# The rotating anisotropic oscillator and its instability window

A nonrelativistic particle of mass $m$ moves in a plane under

$$H_0=\frac{p_x^2+p_y^2}{2m}+\frac m2\left(\omega_x^2x^2+\omega_y^2y^2\right),\qquad 0<\omega_x<\omega_y .$$

The potential is now turned about the $z$ axis at a constant angular velocity $\Omega$, counted positive when counterclockwise as seen from $+z$. The angular momentum is $L_z=xp_y-yp_x$. The reflection $y\to-y$ reverses $L_z$ and leaves $H_0$ unchanged, so we take $\Omega>0$; for the opposite sense, read $|\Omega|$ in the results. We call the motion *dynamically stable* if every solution of the equations of motion stays bounded.

Answer each **Predict** question before you read on.

## Problem 1. Remove the time dependence

Find the Hamiltonian in the frame that turns with the potential, and its levels in the isotropic limit $\omega_x=\omega_y=\omega_0$.

**Solution.** With $R=e^{-i\Omega tL_z/\hbar}$, the laboratory Hamiltonian is $RH_0R^\dagger$. Substituting $\psi=R\chi$ into the Schrödinger equation gives $i\hbar\dot\chi=H\chi$, where

$$H=H_0-\Omega L_z. \tag{1}$$

From here on, $x$ and $y$ refer to the turning axes. The distance from the $z$ axis is the same in both frames, so motion bounded in one frame is bounded in the other.

In the isotropic limit $L_z$ commutes with $H_0$. A state with $n_1$ counterclockwise and $n_2$ clockwise quanta has $H_0=\hbar\omega_0(n_1+n_2+1)$ and $L_z=\hbar(n_1-n_2)$. Hence

$$E=\hbar(\omega_0+\Omega)\left(n_2+\tfrac12\right)+\hbar(\omega_0-\Omega)\left(n_1+\tfrac12\right). \tag{2}$$

At $\Omega=\omega_0$ the second ladder of levels changes from ascending to descending.

**Predict.** When there are two trap frequencies, does this change still happen at a single value of $\Omega$?

## Problem 2. Find the mode frequencies

Derive the equations of motion from (1) and find their characteristic frequencies.

**Solution.** Because $H$ is quadratic, Hamilton's equations and the Heisenberg equations have the same linear form:

$$\dot x=\frac{p_x}{m}+\Omega y,\qquad \dot y=\frac{p_y}{m}-\Omega x,$$

$$\dot p_x=-m\omega_x^2x+\Omega p_y,\qquad \dot p_y=-m\omega_y^2y-\Omega p_x .$$

Define $a=\omega_x^2-\Omega^2$ and $b=\omega_y^2-\Omega^2$, the spring constants per unit mass reduced by the centrifugal force. Eliminating the momenta leaves

$$\ddot x-2\Omega\dot y+ax=0,\qquad \ddot y+2\Omega\dot x+by=0. \tag{3}$$

The velocity terms are the Coriolis force. A nonzero solution proportional to $e^{-i\omega t}$ requires $(a-\omega^2)(b-\omega^2)-4\Omega^2\omega^2=0$, that is,

$$\omega^4-\left(\omega_x^2+\omega_y^2+2\Omega^2\right)\omega^2+ab=0 .$$

The roots of this quadratic in $\omega^2$ are

$$\boxed{\omega_\pm^2=\frac{\omega_x^2+\omega_y^2}{2}+\Omega^2\pm\sqrt{\frac{(\omega_x^2-\omega_y^2)^2}{4}+2\Omega^2(\omega_x^2+\omega_y^2)}} \tag{4}$$

and their product is the constant term,

$$\omega_+^2\omega_-^2=(\omega_x^2-\Omega^2)(\omega_y^2-\Omega^2). \tag{5}$$

**Predict.** For $\Omega>\omega_y$ the centrifugal force exceeds the restoring force along both axes. Does the particle escape?

## Problem 3. Locate the instability

Determine where the motion is dynamically stable, and find the largest growth rate.

**Solution.** The radicand in (4) is positive, so the two roots are real and distinct, and $\omega_+^2>0$. By (5), $\omega_-^2$ has the sign of $ab$.

For $\Omega<\omega_x$ both factors are positive, and for $\Omega>\omega_y$ both are negative. In either case $\omega_-^2>0$, and the four solutions with frequencies $\pm\omega_+$ and $\pm\omega_-$ span all solutions of the four first-order equations. The motion is stable, so the particle does not escape at fast rotation.

For $\omega_x<\Omega<\omega_y$ the product is negative. Writing $\omega_-^2=-\gamma^2$ with $\gamma>0$, we obtain a solution that grows as $e^{\gamma t}$. This interval is the **instability window**.

The edges are unstable too. At $a=0$, equations (3) are solved by $x=vt$, $y=-2\Omega v/b$ for any velocity $v$. At $b=0$ they are solved by $y=vt$, $x=2\Omega v/a$.

To find the largest rate, put $\omega_x^2=\omega_0^2(1-\epsilon)$ and $\omega_y^2=\omega_0^2(1+\epsilon)$, with $0<\epsilon<1$. Then (4) gives

$$\gamma^2=\sqrt{\epsilon^2\omega_0^4+4\omega_0^2\Omega^2}-\omega_0^2-\Omega^2 .$$

This is concave in $\Omega^2$, and its derivative vanishes where the square root equals $2\omega_0^2$. Therefore

$$\gamma_{\max}=\frac{\epsilon\omega_0}{2}\qquad\text{at}\qquad\Omega^2=\omega_0^2\left(1-\frac{\epsilon^2}{4}\right). \tag{6}$$

As $\epsilon\to0$ the window shrinks to the single point $\Omega=\omega_0$ of Problem 1.

**Predict.** Does $H$ have a lowest level in both stable regions?

## Problem 4. Decide whether the energy is bounded below

Complete the squares in the momenta and examine the expectation value of $H$.

**Solution.** Equation (1) can be written

$$H=\frac{(p_x+m\Omega y)^2+(p_y-m\Omega x)^2}{2m}+\frac m2\left(ax^2+by^2\right).$$

For $\Omega\le\omega_x$ each term is the square of a Hermitian operator with a nonnegative coefficient, so $\langle H\rangle\ge0$.

For $\Omega>\omega_x$, take a Gaussian packet with zero mean position and momentum. Displace it by $X$ in $x$ and by $m\Omega X$ in $p_y$. The kinetic term is unchanged, and $\langle H\rangle$ changes by $maX^2/2$. Since $a<0$, this tends to $-\infty$ as $X$ grows.

Above $\omega_y$ the system is thus dynamically stable although its energy has no lower bound.

**Predict.** Equation (4) fixes the squares of the frequencies. What further information is needed to write down the energy levels?

## Problem 5. Separate the two modes

Find a canonical transformation that turns $H$ into a sum of two one-dimensional Hamiltonians, for $\Omega\ne\omega_y$.

**Solution.** The term $\Omega L_z$ couples $x$ to $p_y$ and $y$ to $p_x$. We therefore group the variables as

$$Q=\begin{pmatrix}\sqrt m\,x\\ p_y/\sqrt m\end{pmatrix},\qquad P=\begin{pmatrix}p_x/\sqrt m\\ -\sqrt m\,y\end{pmatrix}.$$

They obey $[Q_j,P_k]=i\hbar\delta_{jk}$, and the components of each vector commute. With $\mathsf T$ marking the transpose,

$$H=\tfrac12P^{\mathsf T}TP+\tfrac12Q^{\mathsf T}VQ,\qquad T=\begin{pmatrix}1&-\Omega\\-\Omega&\omega_y^2\end{pmatrix},\quad V=\begin{pmatrix}\omega_x^2&-\Omega\\-\Omega&1\end{pmatrix}.$$

Here $\det T=b\neq0$ and $\det V=a$. The motion obeys $\ddot Q=-TVQ$, and $TV$ has the eigenvalues $\omega_s^2$, $s=\pm$, with the real eigenvectors

$$u_s=\begin{pmatrix}2\Omega\\ \omega_x^2+\Omega^2-\omega_s^2\end{pmatrix}.$$

Since $Vu_s=\omega_s^2T^{-1}u_s$ and both matrices are symmetric, $(\omega_+^2-\omega_-^2)\,u_+^{\mathsf T}T^{-1}u_-=0$. The matrix $U$ with columns $u_+$ and $u_-$ therefore diagonalises both forms:

$$U^{\mathsf T}T^{-1}U=\operatorname{diag}(\mu_+,\mu_-),\qquad U^{\mathsf T}VU=\operatorname{diag}(\mu_+\omega_+^2,\mu_-\omega_-^2), \tag{7}$$

where $\mu_s=u_s^{\mathsf T}T^{-1}u_s$. The substitution $Q=U\xi$, $P=(U^{\mathsf T})^{-1}\eta$ preserves the commutators and gives

$$H=\sum_{s=\pm}\left(\frac{\eta_s^2}{2\mu_s}+\frac{\mu_s\omega_s^2\xi_s^2}{2}\right). \tag{8}$$

The missing information is the sign of each mode mass $\mu_s$. It cancels from $\ddot\xi_s=-\omega_s^2\xi_s$ but multiplies the energy of the mode.

**Predict.** Use (2) to guess which mass is negative at fast rotation.

## Problem 6. Obtain the spectrum

Find the signs of $\mu_\pm$, and from them the spectrum in the three regions.

**Solution.** Rearranging (7) gives

$$T=\sum_s\frac{u_su_s^{\mathsf T}}{\mu_s},\qquad TVT=\sum_s\frac{\omega_s^2\,u_su_s^{\mathsf T}}{\mu_s}.$$

The upper left entries read $1=\sum_s4\Omega^2/\mu_s$ and $\omega_x^2+3\Omega^2=\sum_s4\Omega^2\omega_s^2/\mu_s$. Eliminating $\mu_-$,

$$\mu_+=\frac{4\Omega^2(\omega_+^2-\omega_-^2)}{\omega_x^2+3\Omega^2-\omega_-^2}.$$

The square root in (4) exceeds $(\omega_y^2-\omega_x^2)/2$, so $\omega_-^2<\omega_x^2+\Omega^2$ and hence $\mu_+>0$. The determinant of the first equation in (7) is $\mu_+\mu_-=(\det U)^2/b$, so $\mu_-$ has the sign of $b$.

In the stable regions take $\omega_\pm>0$ and $n_\pm=0,1,2,\dots$

**Below the window**, $\Omega<\omega_x$, both masses are positive and there is a ground state:

$$E=\hbar\omega_+\left(n_++\tfrac12\right)+\hbar\omega_-\left(n_-+\tfrac12\right). \tag{9}$$

**Inside the window**, $\mu_->0$ and $\omega_-^2=-\gamma^2$. The second mode in (8) is an inverted oscillator, whose spectrum is continuous and covers the real axis. There are no bound states.

**Above the window**, $\Omega>\omega_y$, we have $\mu_-<0$ and $\omega_-^2>0$. The second mode is the negative of an ordinary oscillator:

$$E=\hbar\omega_+\left(n_++\tfrac12\right)-\hbar\omega_-\left(n_-+\tfrac12\right). \tag{10}$$

These eigenstates are normalisable, and their energies descend without limit. The two mode energies are conserved separately, which confines each mode to an ellipse in its phase plane and reconciles Problems 3 and 4. In the isotropic limit (4) gives $\omega_\pm=|\omega_0\pm\Omega|$, and (9) and (10) reduce to (2).

The passage from (9) to (10) is plotted for $\epsilon=1/2$, with the real part of $\omega_-$ given the sign of $\mu_-$, so that in the stable regions it is the energy of one quantum divided by $\hbar$. This signed frequency falls to zero at $\Omega=\omega_x$ and turns negative beyond $\Omega=\omega_y$, while in between the mode grows at the rate $\gamma$ instead of oscillating. The anisotropy thus opens the single zero of $\omega_0-\Omega$ in (2) into a window that separates the ascending ladder from the descending one.

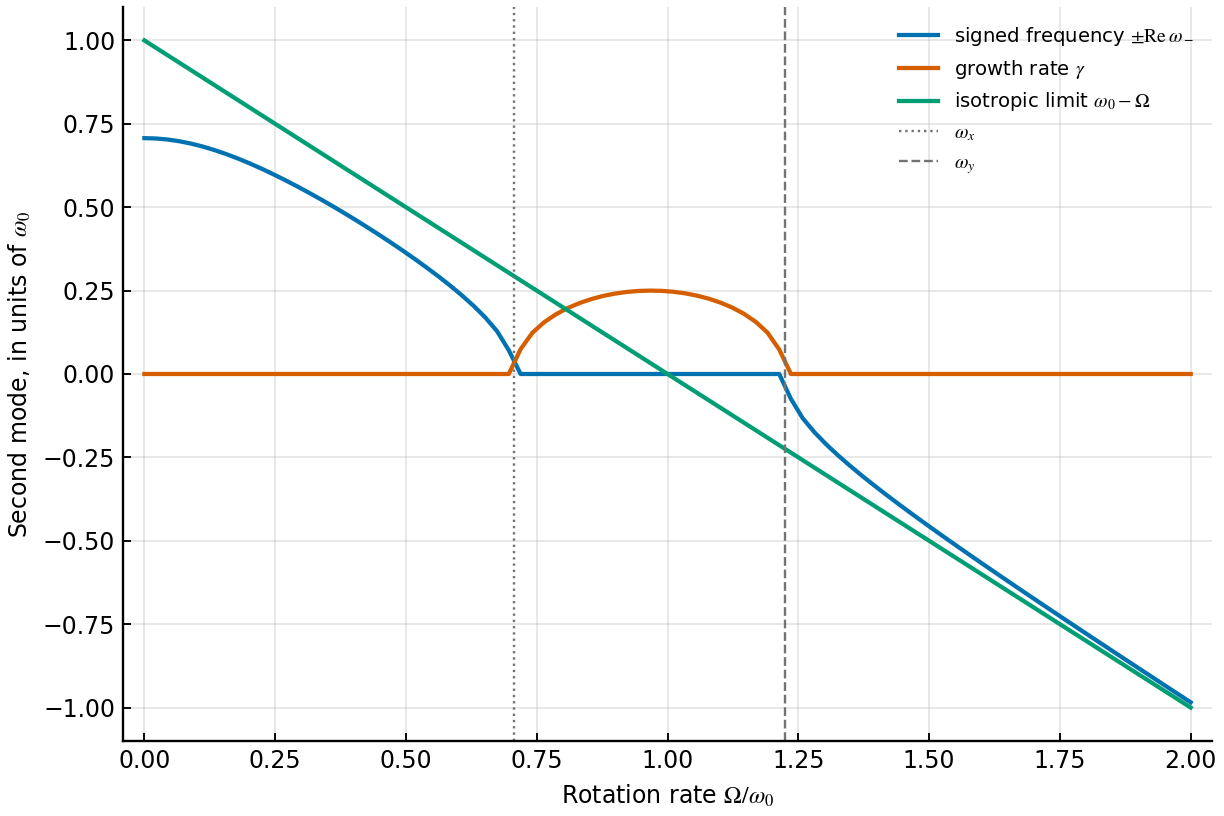

**Predict.** A uniform magnetic field also contributes a term proportional to $L_z$. What plays the part of $\Omega$ when a field and a turning potential act together?

## Problem 7. Map a Penning trap onto the oscillator

A single ion, treated as a spinless point charge $e>0$ of mass $m$, moves in a uniform field $B$ along $+z$ and a prescribed electric potential $\Phi$. A quadrupole "rotating wall" of strength $\delta>0$ turns clockwise, the sense of the cyclotron motion, at angular frequency $\omega_r$. In axes turning with the wall,

$$e\Phi=\frac{m\omega_z^2}{2}\left[z^2-\frac{x^2+y^2}{2}+\delta\,(y^2-x^2)\right].$$

Find the wall frequencies at which the motion is unstable.

**Solution.** Use the gauge $\mathbf A=\tfrac B2(-y,x,0)$ and put $\omega_c=eB/m$. Then

$$\frac{(\mathbf p-e\mathbf A)^2}{2m}=\frac{\mathbf p^2}{2m}-\frac{\omega_c}{2}L_z+\frac{m\omega_c^2}{8}(x^2+y^2).$$

The wall has angular velocity $-\omega_r$, so by Problem 1 the change of frame adds $+\omega_rL_z$. The axial motion separates and contributes $\hbar\omega_z(n_z+\tfrac12)$, with $n_z=0,1,2,\dots$ The transverse Hamiltonian is (1) with

$$\Omega=\frac{\omega_c}{2}-\omega_r,\qquad \omega_{x,y}^2=\omega_0^2\mp\delta\omega_z^2,\qquad \omega_0^2=\frac{\omega_c^2}{4}-\frac{\omega_z^2}{2}.$$

The premise $\omega_x^2>0$ requires $\delta\omega_z^2<\omega_0^2$, and the anisotropy is $\epsilon=\delta\omega_z^2/\omega_0^2$.

Because $\Omega$ can take either sign, the condition $\omega_x<|\Omega|<\omega_y$ yields two windows:

$$\frac{\omega_c}{2}-\omega_y<\omega_r<\frac{\omega_c}{2}-\omega_x,\qquad \frac{\omega_c}{2}+\omega_x<\omega_r<\frac{\omega_c}{2}+\omega_y. \tag{11}$$

With $\delta=0$ and $\omega_r=0$, equation (2) gives the laboratory frequencies of the trap without a wall: the magnetron frequency $\omega_c/2-\omega_0$ and the modified cyclotron frequency $\omega_c/2+\omega_0$. Since $\omega_x<\omega_0<\omega_y$, each window contains one of them. By (6), the largest growth rate in either window is

$$\gamma_{\max}=\frac{\delta\omega_z^2}{2\omega_0}.$$

**Predict.** Raising $\omega_r$ from zero lowers $\Omega$. In which order does the ion pass through the three regions?

## Problem 8. Apply the result to Be⁺

Take a Be⁺ ion of mass 9.012 amu in a model trap with the assumed parameters $B=$ 4.5 T, $\omega_z/2\pi=$ 800 kHz and $\delta=$ 0.05. Find the windows, and describe the ion at wall frequencies of 20, 42 and 100 kHz.

**Solution.** The cyclotron frequency is $\omega_c/2\pi=$ 7667.8 kHz. Problem 7 gives $\omega_x/2\pi=$ 3787.7 kHz and $\omega_y/2\pi=$ 3796.2 kHz. The anisotropy $\epsilon=$ 0.00223 is below 1, as required.

By (11), the lower window runs from 37.7 to 46.2 kHz, around the magnetron frequency of 42.0 kHz. The upper window runs from 7621.7 to 7630.1 kHz. Each is 8.44 kHz wide, and $\gamma_{\max}=$ 2.65 × 10⁴ s⁻¹.

Equation (4) gives the modes in the frame of the wall, with all entries in kHz:

| $\omega_r/2\pi$ | $\Omega/2\pi$ | $\omega_+/2\pi$ | Second mode | Region |
|---|---|---|---|---|
| 20 | 3813.9 | 7605.9 | $\omega_-/2\pi=$ 21.6 | $\Omega>\omega_y$ |
| 42 | 3791.9 | 7583.9 | $\gamma/2\pi=$ 4.22 | $\omega_x<\Omega<\omega_y$ |
| 100 | 3733.9 | 7525.9 | $\omega_-/2\pi=$ 57.9 | $\Omega<\omega_x$ |

The slowest wall corresponds to the fastest rotation of the oscillator. At 20 kHz the ion is dynamically stable with the spectrum (10), and each quantum of the slow mode lowers its energy in the wall frame.

At 42 kHz the ion has no bound state. The growing part of its displacement increases by a factor $\exp(1)$ every 0.0377 ms.

At 100 kHz the spectrum is (9). Including the axial motion, the lowest level lies at

$$\frac{E_0}{2\pi\hbar}=\frac{\omega_++\omega_-+\omega_z}{4\pi},$$

which equals 4.19 MHz. In this model trap the Be⁺ ion has a ground state in the wall frame for wall frequencies between the two windows, from 46.2 to 7621.7 kHz.